Transparency of two coupled rings on one bus

A bus waveguide couples to ring 1, and ring 1 couples to ring 2. Ring 2 has no bus of its own. When both rings resonate at the laser frequency, the field that ring 2 returns to ring 1 opposes the drive from the bus. Ring 1 then stores less energy and subtracts a smaller field from the transmitted light. The derivation below gives the remaining dip and its dependence on the heater of ring 2.

1. Premises and conventions

• Each ring has one relevant mode, circulating in one direction. Backscattering is absent, and the system is linear.
• |a₁|² and |a₂|² are the stored energies. |s|² and |s′|² are the powers entering and leaving the bus section.
• Fields vary as exp(−iωt). The resonance frequencies ω₁ and ω₂, the decay rates and the coupling rate are angular quantities.
• k₁ is the total energy decay rate of ring 1 without ring 2. Its part kₑ goes to the bus, and the rest, k₁ − kₑ, is internal loss. Thus 0 < kₑ ≤ k₁.
• k₂ > 0 is the energy decay rate of ring 2 through its internal loss.
• The two couplers and the bus are lossless, and all rates are constant over the frequencies considered.

An energy decay rate k means an amplitude decay rate k/2. With coefficients v, w, g and d still to be found, the linear equations are

da₁/dt = −(iω₁ + k₁/2) a₁ − i v a₂ + g s
da₂/dt = −(iω₂ + k₂/2) a₂ − i w a₁
s′ = s + d a₁

The direct path from s to s′ has magnitude 1 because it is lossless. Its phase is set to zero by the choice of the output reference plane.

2. Energy conservation fixes the coefficients

The power lost from the bus must equal the growth of stored energy plus the internal loss:

|s|² − |s′|² = d(|a₁|² + |a₂|²)/dt + (k₁ − kₑ)|a₁|² + k₂|a₂|²

The output equation turns the left side into

−|d|²|a₁|² − 2 Re(d* s a₁*)

The two mode equations turn the right side into

−kₑ|a₁|² + 2 Re(g s a₁*) + 2 Re(−i v a₁* a₂ − i w a₁ a₂*)

The amplitudes s, a₁ and a₂ can be chosen independently at one instant, so the terms must match one by one. This gives |d|² = kₑ, g = −d* and w = v*. The phase of a₁ is chosen so that g = √kₑ, hence d = −√kₑ. The phase of a₂ is chosen so that v = w = u > 0. The equations become

da₁/dt = −(iω₁ + k₁/2) a₁ − i u a₂ + √kₑ s
da₂/dt = −(iω₂ + k₂/2) a₂ − i u a₁
s′ = s − √kₑ a₁

Without input, the stored energy changes at the rate −k₁|a₁|² − k₂|a₂|². Both rates are positive, so every transient decays and the driven steady state remains.

3. Steady state

For a laser at ω, each time derivative becomes a factor −iω. With Δ₁ = ω − ω₁ and Δ₂ = ω − ω₂, the second equation gives

a₂ = −i u a₁/(k₂/2 − iΔ₂)

Inserted into the first equation, the coupling term −i u a₂ equals −u² a₁/(k₂/2 − iΔ₂). Ring 2 therefore acts as an added damping and frequency shift of ring 1:

[k₁/2 − iΔ₁ + u²/(k₂/2 − iΔ₂)] a₁ = √kₑ s

The field transmission H = s′/s follows from the output equation:

H = 1 − kₑ/[k₁/2 − iΔ₁ + u²/(k₂/2 − iΔ₂)]

4. Both rings on resonance

Setting Δ₁ = Δ₂ = 0 and multiplying numerator and denominator by 2k₂ gives the aligned transmission

Hₐ = 1 − 2kₑk₂/(k₁k₂ + 4u²)

Define the cooperativity C = 4u²/(k₁k₂). Ring 1 alone (u = 0) has H₀ = 1 − 2kₑ/k₁. In these terms,

1 − Hₐ = (1 − H₀)/(1 + C)

Ring 2 divides the field deficit 1 − H by 1 + C. Removing nearly all of the deficit that ring 1 alone produces therefore requires C ≫ 1, that is, 4u² ≫ k₁k₂.

The condition for a prescribed deficit ε also contains the bus coupling. Solving 1 − Hₐ ≤ ε for u gives

4u² ≥ k₂(2kₑ/ε − k₁)

If the bracket is negative or zero, ring 1 alone already meets the target. A weakly coupled ring with kₑ ≪ k₁ has H₀ near 1, so its small deficit does not require a large C.

5. Tuning ring 2 with the laser held at ω₁

Now keep Δ₁ = 0 and let the heater vary δ = ω₁ − ω₂, which equals Δ₂. Multiplying numerator and denominator of the fraction in H by 2(k₂ − 2iδ) gives

H = 1 − 2kₑ(k₂ − 2iδ)/[k₁(k₂ − 2iδ) + 4u²]

Divide numerator and denominator of the fraction by k₁, and define

W = k₂(1 + C) = k₂ + 4u²/k₁

The denominator becomes W − 2iδ. Since 2kₑ/k₁ = 1 − H₀, the combined numerator is W − 2iδ − (1 − H₀)(k₂ − 2iδ). Its real part is W − (1 − H₀)k₂ = W Hₐ, and its imaginary part is −2δH₀. Thus

H = (W Hₐ − 2iδH₀)/(W − 2iδ)

Both Hₐ and H₀ are real, so the power transmission T = |H|² is

T = (W²Hₐ² + 4δ²H₀²)/(W² + 4δ²) = H₀² + (Hₐ² − H₀²)/[1 + (2δ/W)²]

This is a Lorentzian in the detuning of ring 2. At δ = ±W/2 its departure from H₀² has half its central value, so W is the full width at half height.

The Lorentzian is a peak if Hₐ² > H₀². For u > 0, Hₐ − H₀ = C(1 − H₀)/(1 + C) is positive, so the sign is that of

Hₐ + H₀ = [C(1 + H₀) + 2H₀]/(1 + C)

Inserting H₀ = 1 − 2kₑ/k₁ shows that alignment raises the transmitted power when

C(k₁ − kₑ) > 2kₑ − k₁

The field deficit falls for every u > 0, whereas the power rises under this additional condition. The difference arises because H₀ can be negative: a field of reversed sign still carries power.

6. Where the missing power goes

On resonance the steady-state equations give a₁ = 2√kₑ s/[k₁(1 + C)] and |a₂|² = (4u²/k₂²)|a₁|². Multiplying each energy by its internal loss rate and dividing by |s|² gives the absorbed or scattered fractions

L₁ = 4kₑ(k₁ − kₑ)/[k₁²(1 + C)²]
L₂ = 4kₑC/[k₁(1 + C)²]

Energy conservation requires Hₐ² + L₁ + L₂ = 1.

7. Numerical illustration: a silicon ring pair with a heater

Consider a model silicon ring pair with the assumed rates k₁/2π = 20 GHz, kₑ/2π = 12 GHz, k₂/2π = 1 GHz and u/2π = 10 GHz. With the heater off, ω₂ lies above ω₁ by an assumed 2π × 60 GHz. The heater is assumed to lower ω₂/2π by 30 GHz per mW, leaving ω₁ and all rates unchanged. The laser stays at ω₁.

Step 1. The cooperativity is C = 20. Ring 1 alone has H₀ = −0.200, hence a power transmission of 0.0400.

Step 2. With the heater off, δ/2π = −60 GHz, and the Lorentzian gives T = 0.0652.

Step 3. Alignment needs a heater power equal to the initial offset divided by the tuning rate, which is 2 mW.

Step 4. At alignment Hₐ = 0.943, so T = 0.889. The loss fractions are L₁ = 0.00218 in ring 1 and L₂ = 0.109 in ring 2. Most of the missing power is therefore lost in ring 2.

Step 5. The width is W/2π = 21 GHz. Dividing by the tuning rate gives a full width at half height of 0.700 mW in heater power.

The transmission peaks where the rings align, and halving the coupling u makes this peak both lower and narrower. The curves show T against heater power around alignment for u/2π = 10 GHz and 5 GHz, with the laser held at ω₁ and all other parameters as assumed above. The horizontal line marks the transmission of ring 1 alone.

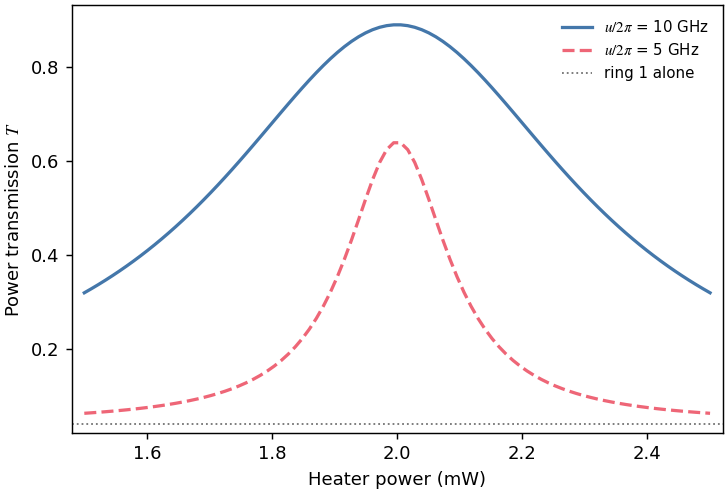

Step 6. For a field deficit of at most ε = 0.05, the condition of section 4 requires u/2π ≥ 10.7 GHz. The assumed coupling is below this value, so this target is missed. By the same condition, stronger coupling between the rings, a lower k₂ or a lower kₑ can meet it.

For this model pair, heating ring 2 into alignment raises the power transmission at the fixed laser frequency from 0.0652 to 0.889.